\section*{Static structure factor of the free electron gas}

\textbf{Question.} Find the static structure factor $S(q)$ of non-interacting electrons in their ground state in $d=3$, $2$ and $1$ dimensions, first from the overlap of two displaced Fermi spheres and then by integrating the imaginary part of the Lindhard function over frequency. Check the result and evaluate it for a free-electron model of lithium metal.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[P1.] $N$ electrons of mass $m$ and spin $1/2$ move in a periodic box of volume $V=L^d$, with no interaction and no external potential. The one-particle states are plane waves of energy $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$.
\item[P2.] The gas is in its spin-unpolarised ground state $|0\rangle$ (zero temperature, closed shells). For each spin $\sigma$ the occupation is $f_{\mathbf k}=1$ for $k\le k_F$ and $f_{\mathbf k}=0$ for $k>k_F$.
\item[P3.] The wave vector $\mathbf q$ is a non-zero wave vector of the box. The limit $V\to\infty$ is taken at fixed $q$ and fixed density $n=N/V$, so that $V^{-1}\sum_{\mathbf k}\to\int \mathrm d^dk/(2\pi)^d$.
\end{enumerate}

The term Fermi sphere means the filled region $k\le k_F$: a ball for $d=3$, a disc for $d=2$ and a segment for $d=1$. Let $\Omega_d$ be the volume of such a region of unit radius, so that $\Omega_1=2$, $\Omega_2=\pi$ and $\Omega_3=4\pi/3$, and set $\Omega_0=1$. Counting both spins gives
\begin{equation}
n=\frac{2\,\Omega_d\,k_F^d}{(2\pi)^d},
\label{eq:density}
\end{equation}
which is $k_F^3/3\pi^2$, $k_F^2/2\pi$ and $2k_F/\pi$ for $d=3$, $2$ and $1$. Put the $z$ axis along $\mathbf q$, write $v_F=\hbar k_F/m$, and define the dimensionless variables
\begin{equation}
x=\frac{q}{2k_F},\qquad u=\frac{\omega}{qv_F},\qquad t=\frac{k_z}{k_F}.
\label{eq:variables}
\end{equation}

The Fourier component of the number density and its adjoint are
\begin{equation}
\rho_{\mathbf q}=\sum_{j=1}^N e^{-i\mathbf q\cdot\mathbf r_j},\qquad
\rho_{\mathbf q}^\dagger=\sum_{\mathbf k\sigma}c_{\mathbf k+\mathbf q,\sigma}^\dagger\,c_{\mathbf k\sigma},
\label{eq:rho}
\end{equation}
where $c^\dagger$ and $c$ create and annihilate an electron. Label the excited states by $\nu$ and their excitation energies by $\hbar\omega_\nu$; these are positive because the closed-shell ground state is non-degenerate. The dynamic and static structure factors per electron are defined by
\begin{equation}
S(q,\omega)=\frac1N\sum_\nu\bigl|\langle\nu|\rho_{\mathbf q}^\dagger|0\rangle\bigr|^2\,\delta(\omega-\omega_\nu),\qquad
S(q)=\frac1N\langle0|\rho_{\mathbf q}\rho_{\mathbf q}^\dagger|0\rangle .
\label{eq:def}
\end{equation}
The operator $\rho_{\mathbf q}^\dagger$ adds the momentum $\hbar\mathbf q\ne0$, so $\langle0|\rho_{\mathbf q}^\dagger|0\rangle=0$. When a complete set of states is inserted in $S(q)$, the ground state therefore drops out, and
\begin{equation}
S(q)=\int_0^\infty S(q,\omega)\,\mathrm d\omega .
\label{eq:zeroth}
\end{equation}

\subsection*{2. Reduction to a count of particle--hole pairs}

Apply $\rho_{\mathbf q}^\dagger$ to the ground state. The term $(\mathbf k,\sigma)$ of Eq.~\eqref{eq:rho} vanishes if $\mathbf k$ is empty, and by the Pauli principle it vanishes if $\mathbf k+\mathbf q$ is occupied. In the remaining case it produces a normalised eigenstate with a hole at $\mathbf k$ and an electron at $\mathbf k+\mathbf q$. Its squared matrix element is thus $f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})$, and its excitation energy is
\begin{equation}
\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}
=\frac{\hbar^2}{2m}\bigl(2k_zq+q^2\bigr)=\hbar qv_F\,(t+x).
\label{eq:pair}
\end{equation}
Different pairs $(\mathbf k,\sigma)$ leave the hole in different one-particle states. The resulting many-electron states are orthogonal, and the squared norm of $\rho_{\mathbf q}^\dagger|0\rangle$ contains no cross terms. With $N=2\sum_{\mathbf k}f_{\mathbf k}$ this gives
\begin{equation}
S(q)=\frac2N\sum_{\mathbf k}f_{\mathbf k}\,(1-f_{\mathbf k+\mathbf q})
=1-\frac{\sum_{\mathbf k}f_{\mathbf k}f_{\mathbf k+\mathbf q}}{\sum_{\mathbf k}f_{\mathbf k}} .
\label{eq:count}
\end{equation}
The spin factor has cancelled. Hence $S(q)$ is the fraction of the electrons that land on an empty state when displaced by $\mathbf q$, and $0\le S(q)\le1$.

\subsection*{3. First route: overlap of two Fermi spheres}

The product $f_{\mathbf k}f_{\mathbf k+\mathbf q}$ equals one on the intersection of two Fermi spheres centred at $\mathbf 0$ and at $-\mathbf q$, and zero elsewhere. By P3 the ratio of sums in Eq.~\eqref{eq:count} becomes the volume of this intersection divided by the volume of one sphere.

Measure wave vectors in units of $k_F$ and cut the first sphere into slices perpendicular to $\mathbf q$. The slice at height $t$ is a $(d-1)$-dimensional ball of radius $\sqrt{1-t^2}$. The fraction of the electrons between $t$ and $t+\mathrm dt$ is therefore $p_d(t)\,\mathrm dt$, with
\begin{equation}
p_d(t)=\frac{\Omega_{d-1}}{\Omega_d}\,(1-t^2)^{(d-1)/2}\quad(|t|<1),\qquad p_d(t)=0\quad(|t|>1).
\label{eq:slice}
\end{equation}
The function $p_d$ is even and has unit integral. For $|t|<1$ its three forms are
\begin{equation}
p_3(t)=\frac34\,(1-t^2),\qquad p_2(t)=\frac2\pi\sqrt{1-t^2},\qquad p_1(t)=\frac12 .
\label{eq:slices}
\end{equation}

The centres of the spheres lie at $t=0$ and $t=-2x$, and the plane $t=-x$ is a mirror plane of the pair. A point with $t<-x$ is nearer to the second centre than to the first, so if it lies in the first sphere it also lies in the second. On that side of the plane the intersection is thus the cap $t<-x$ of the first sphere, and on the other side it is the mirror image of this cap. Since $p_d$ is even, each cap holds the fraction $\int_x^\infty p_d\,\mathrm dt$ of a sphere. Equation~\eqref{eq:count} becomes
\begin{equation}
S(q)=1-2\int_x^\infty p_d(t)\,\mathrm dt=\int_{-x}^{x}p_d(t)\,\mathrm dt .
\label{eq:master}
\end{equation}

For $x\ge1$ the last integral covers the whole support of $p_d$, and $S=1$: the spheres share no volume, and no transition is blocked. For $x<1$ the three cases follow from Eq.~\eqref{eq:slices}. In three dimensions,
\begin{equation}
S=\frac32\int_0^x(1-t^2)\,\mathrm dt=\frac32\Bigl(x-\frac{x^3}{3}\Bigr).
\label{eq:three}
\end{equation}
In two dimensions substitute $t=\sin\theta$, with upper limit $\theta_x=\arcsin x$:
\begin{equation}
S=\frac4\pi\int_0^{\theta_x}\cos^2\theta\,\mathrm d\theta
=\frac2\pi\bigl(\theta_x+\sin\theta_x\cos\theta_x\bigr).
\label{eq:two}
\end{equation}
In one dimension the integrand is the constant $1/2$ on an interval of length $2x$, so $S=x$. Under P1--P3, with $x=q/2k_F$, the result is
\begin{equation}
\boxed{\;
S(q)=\begin{cases}
\dfrac32x-\dfrac12x^3, & d=3,\ 0<x<1,\\[2ex]
\dfrac2\pi\Bigl[\arcsin x+x\sqrt{1-x^2}\Bigr], & d=2,\ 0<x<1,\\[2ex]
x, & d=1,\ 0<x<1,\\[1ex]
1, & d=1,2,3,\ x\ge1 .
\end{cases}\;}
\label{eq:result}
\end{equation}

\subsection*{4. The Lindhard function and its relation to $S(q,\omega)$}

To fix the sign convention, let each electron feel the weak potential energy $Ue^{i(\mathbf q\cdot\mathbf r-\omega\tau)}e^{\eta\tau}+\text{c.c.}$, where $\tau$ is the time and $\eta>0$ switches the potential on from $\tau=-\infty$. The response function $\chi_0$ is defined by writing the induced number density as $\chi_0(q,\omega)\,Ue^{i(\mathbf q\cdot\mathbf r-\omega\tau)}e^{\eta\tau}+\text{c.c.}$ The limit $\eta\to0^+$ is taken after $V\to\infty$. The perturbation is
\begin{equation}
H'(\tau)=\bigl(U\rho_{\mathbf q}^\dagger\,e^{-i\omega\tau}+U^*\rho_{\mathbf q}\,e^{i\omega\tau}\bigr)e^{\eta\tau}.
\label{eq:perturbation}
\end{equation}
Measure energies from the ground-state energy and write the state as $|0\rangle+\sum_\nu a_\nu|\nu\rangle$. To first order in $U$ the Schr\"odinger equation reads $i\hbar\dot a_\nu=\hbar\omega_\nu a_\nu+\langle\nu|H'|0\rangle$. The solution that vanishes at $\tau=-\infty$ is
\begin{equation}
a_\nu=\frac{e^{\eta\tau}}{\hbar}\left[
\frac{U\langle\nu|\rho_{\mathbf q}^\dagger|0\rangle\,e^{-i\omega\tau}}{\omega-\omega_\nu+i\eta}
-\frac{U^*\langle\nu|\rho_{\mathbf q}|0\rangle\,e^{i\omega\tau}}{\omega+\omega_\nu-i\eta}\right].
\label{eq:amplitude}
\end{equation}
The coefficient of $e^{i\mathbf q\cdot\mathbf r}$ in the induced density is $\langle\rho_{\mathbf q}\rangle/V$, where
\begin{equation}
\langle\rho_{\mathbf q}\rangle=\sum_\nu\Bigl[a_\nu\langle0|\rho_{\mathbf q}|\nu\rangle+a_\nu^*\langle\nu|\rho_{\mathbf q}|0\rangle\Bigr].
\label{eq:induced}
\end{equation}
The terms in $U^*$ contain $\langle0|\rho_{\mathbf q}|\nu\rangle\langle\nu|\rho_{\mathbf q}|0\rangle$. This product vanishes, because a state $\nu$ of definite momentum cannot carry both $\hbar\mathbf q$ and $-\hbar\mathbf q$. The terms in $U$ give
\begin{equation}
\chi_0(q,\omega)=\frac1{\hbar V}\sum_\nu\left[
\frac{|\langle\nu|\rho_{\mathbf q}^\dagger|0\rangle|^2}{\omega-\omega_\nu+i\eta}
-\frac{|\langle\nu|\rho_{\mathbf q}|0\rangle|^2}{\omega+\omega_\nu+i\eta}\right].
\label{eq:spectral}
\end{equation}
Now use $\operatorname{Im}(y+i\eta)^{-1}\to-\pi\delta(y)$. For $\omega>0$ the second term has no imaginary part in this limit, since $\omega+\omega_\nu>0$. Comparing the first term with Eq.~\eqref{eq:def} yields the zero-temperature fluctuation--dissipation relation
\begin{equation}
S(q,\omega)=-\frac{\hbar}{\pi n}\operatorname{Im}\chi_0(q,\omega),\qquad\omega>0 .
\label{eq:fdt}
\end{equation}

Next insert the pair states of Part 2 in Eq.~\eqref{eq:spectral}. In the first term an electron goes from $\mathbf k$ to $\mathbf k+\mathbf q$, with weight $f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})$. In the second it goes from $\mathbf k+\mathbf q$ to $\mathbf k$, with weight $f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})$ and energy $\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}$. The two denominators then coincide, and the products $f_{\mathbf k}f_{\mathbf k+\mathbf q}$ cancel in the difference. What remains is the Lindhard function,
\begin{equation}
\chi_0(q,\omega)=\frac2V\sum_{\mathbf k}
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}+i\hbar\eta}.
\label{eq:lindhard}
\end{equation}

\subsection*{5. Second route: integration over frequency}

Split Eq.~\eqref{eq:lindhard} into its two sums. In the sum with $f_{\mathbf k}$ the energy difference is $\hbar qv_F(t+x)$, by Eq.~\eqref{eq:pair}. In the sum with $f_{\mathbf k+\mathbf q}$ take $\mathbf k+\mathbf q$ as the new summation variable; this replaces $t$ by $t-2x$, and the energy difference becomes $\hbar qv_F(t-x)$. Both summands now depend on the wave vector of the occupied state through $t$ alone. Hence $(2/V)\sum_{\mathbf k}f_{\mathbf k}$ may be replaced by $n\int p_d(t)\,\mathrm dt$:
\begin{equation}
\chi_0=\frac{n}{\hbar qv_F}\int_{-1}^{1}p_d(t)
\left[\frac1{u-x-t+i0^+}-\frac1{u+x-t+i0^+}\right]\mathrm dt .
\label{eq:reduced}
\end{equation}
The imaginary part picks out $t=u-x$ in the first term and $t=u+x$ in the second:
\begin{equation}
\operatorname{Im}\chi_0=-\frac{\pi n}{\hbar qv_F}\bigl[p_d(u-x)-p_d(u+x)\bigr].
\label{eq:imchi}
\end{equation}
Equation~\eqref{eq:fdt} turns this into
\begin{equation}
S(q,\omega)=\frac{p_d(u-x)-p_d(u+x)}{qv_F},\qquad u>0 .
\label{eq:dynamic}
\end{equation}
Integrate according to Eq.~\eqref{eq:zeroth}, with $\mathrm d\omega=qv_F\,\mathrm du$, and substitute $t=u\mp x$ in the two terms:
\begin{equation}
S(q)=\int_{-x}^\infty p_d(t)\,\mathrm dt-\int_{x}^\infty p_d(t)\,\mathrm dt=\int_{-x}^{x}p_d(t)\,\mathrm dt .
\label{eq:second}
\end{equation}
This is Eq.~\eqref{eq:master}, so the second route gives Eq.~\eqref{eq:result} in each dimension.

For $d=3$ and $x<1$ the spectrum has two branches. Below $u=1-x$ both terms of Eq.~\eqref{eq:dynamic} contribute, and their difference is $\frac34[(u+x)^2-(u-x)^2]=3xu$. Above that point the second term is zero, and above $u=1+x$ the first is zero as well:
\begin{equation}
qv_F\,S(q,\omega)=\begin{cases}
3xu, & 0<u<1-x,\\[0.5ex]
\frac34\bigl[1-(u-x)^2\bigr], & 1-x<u<1+x,\\[0.5ex]
0, & u>1+x .
\end{cases}
\label{eq:branches}
\end{equation}
The areas under the linear and the parabolic branch are
\begin{equation}
A_1=\frac32\,x(1-x)^2,\qquad
A_2=\frac34\int_{1-2x}^{1}(1-t^2)\,\mathrm dt=3x^2-2x^3 .
\label{eq:areas}
\end{equation}
The terms in $x^2$ cancel in the sum, leaving $A_1+A_2=\frac32x-\frac12x^3$, in agreement with Eq.~\eqref{eq:three}.

\subsection*{6. Limits and checks}

\paragraph{Small wave numbers.} Equation~\eqref{eq:master} gives $\mathrm dS/\mathrm dx=2p_d(x)$. The structure factor therefore rises monotonically from zero to one, and it starts linearly as $2p_d(0)\,x$. To first order in $q$ it equals $3q/4k_F$ for $d=3$, $2q/\pi k_F$ for $d=2$ and $q/2k_F$ for $d=1$.

\paragraph{The point $q=2k_F$.} All three expressions reach one at $x=1$, so $S$ is continuous there. For $d=1$ the slope $\mathrm dS/\mathrm dx$ jumps from $1$ to $0$. For $d=2$ the slope is continuous, but the second derivative $-4x/(\pi\sqrt{1-x^2})$ diverges as $x\to1$ from below. For $d=3$ the slope is continuous and the second derivative $-3x$ jumps from $-3$ to $0$.

The plot below shows $S(q)$ from Eq.~\eqref{eq:result} against $x=q/2k_F$ for $d=3$, $2$ and $1$; in this variable the curves do not depend on the density. Each starts linearly from zero, most steeply for $d=3$, and stays at one beyond $q=2k_F$, where the Fermi spheres no longer overlap. The curves for $d=3$ and $d=2$ join this plateau with zero slope, while the straight line for $d=1$ meets it in a kink.

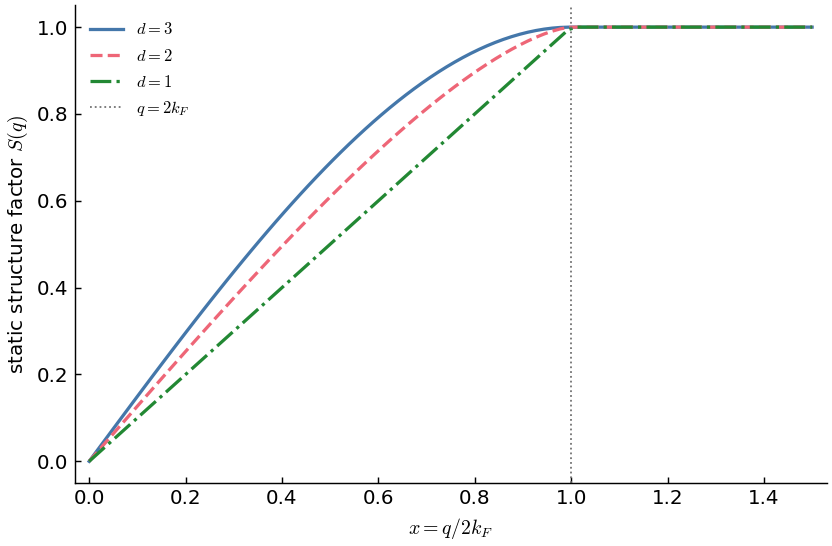

\paragraph{The $f$-sum rule.} For the Hamiltonian of P1 and an isotropic ground state, the $f$-sum rule requires the first frequency moment of $S(q,\omega)$ to be $\hbar q^2/2m$. In the moment of Eq.~\eqref{eq:dynamic}, change $u$ to $-u$ in the second term. Because $p_d$ is even, the two terms join into one integral over the whole axis:
\begin{equation}
\int_0^\infty\omega\,S(q,\omega)\,\mathrm d\omega
=qv_F\int_{-\infty}^{\infty}u\,p_d(u-x)\,\mathrm du
=qv_F\,x=\frac{\hbar q^2}{2m}.
\label{eq:fsum}
\end{equation}
The middle step uses the unit integral and the zero mean of $p_d$. The rule is satisfied, which checks the prefactor of Eq.~\eqref{eq:dynamic}. Dividing the first moment by the zeroth gives the mean energy of the pairs, weighted with $S(q,\omega)$:
\begin{equation}
\bar E(q)=\frac{\hbar^2q^2}{2m\,S(q)} .
\label{eq:mean}
\end{equation}
For $d=3$ it starts as $\frac23\hbar qv_F$ at small $q$. For $q\ge2k_F$ it equals the recoil energy $\hbar^2q^2/2m$ in each dimension.

\paragraph{The Pauli principle at zero separation.} Define the pair distribution function by $n\,g(\mathbf r)=N^{-1}\langle\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i+\mathbf r_j)\rangle$. Separate the terms $i=j$ in Eq.~\eqref{eq:def}, and note that a constant has no Fourier component at $\mathbf q\ne0$:
\begin{equation}
S(q)-1=n\int\bigl[g(\mathbf r)-1\bigr]e^{-i\mathbf q\cdot\mathbf r}\,\mathrm d^dr .
\label{eq:pairdist}
\end{equation}
At $\mathbf q=0$ the right side is $(N-1)-N=-1$, which matches the limit $S\to0$ found above. Invert the transform at $\mathbf r=0$, using Eq.~\eqref{eq:density} and the shell volume $d\,\Omega_d(2k_F)^dx^{d-1}\mathrm dx$, and then integrate by parts:
\begin{equation}
g(0)=1+2^{d-1}d\int_0^1x^{d-1}(S-1)\,\mathrm dx
=1-2^d\int_0^1x^d\,p_d(x)\,\mathrm dx .
\label{eq:contact}
\end{equation}
The last integral is $1/16$, $1/8$ and $1/4$ for $d=3$, $2$ and $1$, so $g(0)=1/2$ in all three cases. The same value follows directly from P2. Electrons of equal spin cannot coincide, while electrons of opposite spin occupy separate Slater determinants, are uncorrelated, and make up half of all pairs as $N\to\infty$.

\subsection*{7. Numerical illustration: a reference curve for lithium}

Represent the metal by a model with a body-centred cubic lattice of assumed cell edge $a=0.35$~nm, an assumed number $Z=1$ of conduction electrons per atom, and a mass $m$ assumed equal to the free-electron mass. The lattice fixes the density and exerts no potential, so P1--P3 apply with $d=3$. The numbers below belong to this model and are not measured properties of lithium.

With two atoms per cubic cell, Eq.~\eqref{eq:density} gives
\begin{equation}
n=\frac{2Z}{a^3}=46.6\ \mathrm{nm}^{-3},\qquad
k_F=(3\pi^2n)^{1/3}=11.14\ \mathrm{nm}^{-1}.
\label{eq:model}
\end{equation}
The Fermi energy is $\hbar^2k_F^2/2m=4.73$~eV, and $S$ reaches one at $2k_F=22.27\ \mathrm{nm}^{-1}$.

Take $q=10\ \mathrm{nm}^{-1}$, for which $x=0.4490$. The first route, Eq.~\eqref{eq:result}, gives
\begin{equation}
S=\frac32x-\frac12x^3=0.628,
\label{eq:value}
\end{equation}
so the Pauli principle blocks the transition for $37.2$ per cent of the electrons. In the second route the energy scale is $\hbar qv_F=8.49$~eV. By Eq.~\eqref{eq:branches} the linear branch ends at $\hbar\omega=4.68$~eV and the parabolic branch at $12.3$~eV. Their areas, from Eq.~\eqref{eq:areas}, are $A_1=0.204$ and $A_2=0.424$, and their sum before rounding gives the same value, $S=0.628$.

Equations~\eqref{eq:result} and \eqref{eq:mean} give the reference curve of the model and the mean pair energy at the following wave numbers.

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ (nm$^{-1}$) & $x=q/2k_F$ & $S(q)$ & $\bar E$ (eV)\\
\hline
2 & 0.090 & 0.134 & 1.13\\
5 & 0.224 & 0.331 & 2.88\\
10 & 0.449 & 0.628 & 6.06\\
15 & 0.673 & 0.857 & 10.0\\
20 & 0.898 & 0.985 & 15.5\\
25 & 1.122 & 1 & 23.8\\
\hline
\end{tabular}
\end{center}

In the first five rows $q<2k_F$: the Fermi spheres overlap, $S<1$, and $\bar E$ exceeds the recoil energy by the factor $1/S$. In the last row $q>2k_F$: the spheres are disjoint, $S=1$, and $\bar E$ is the recoil energy.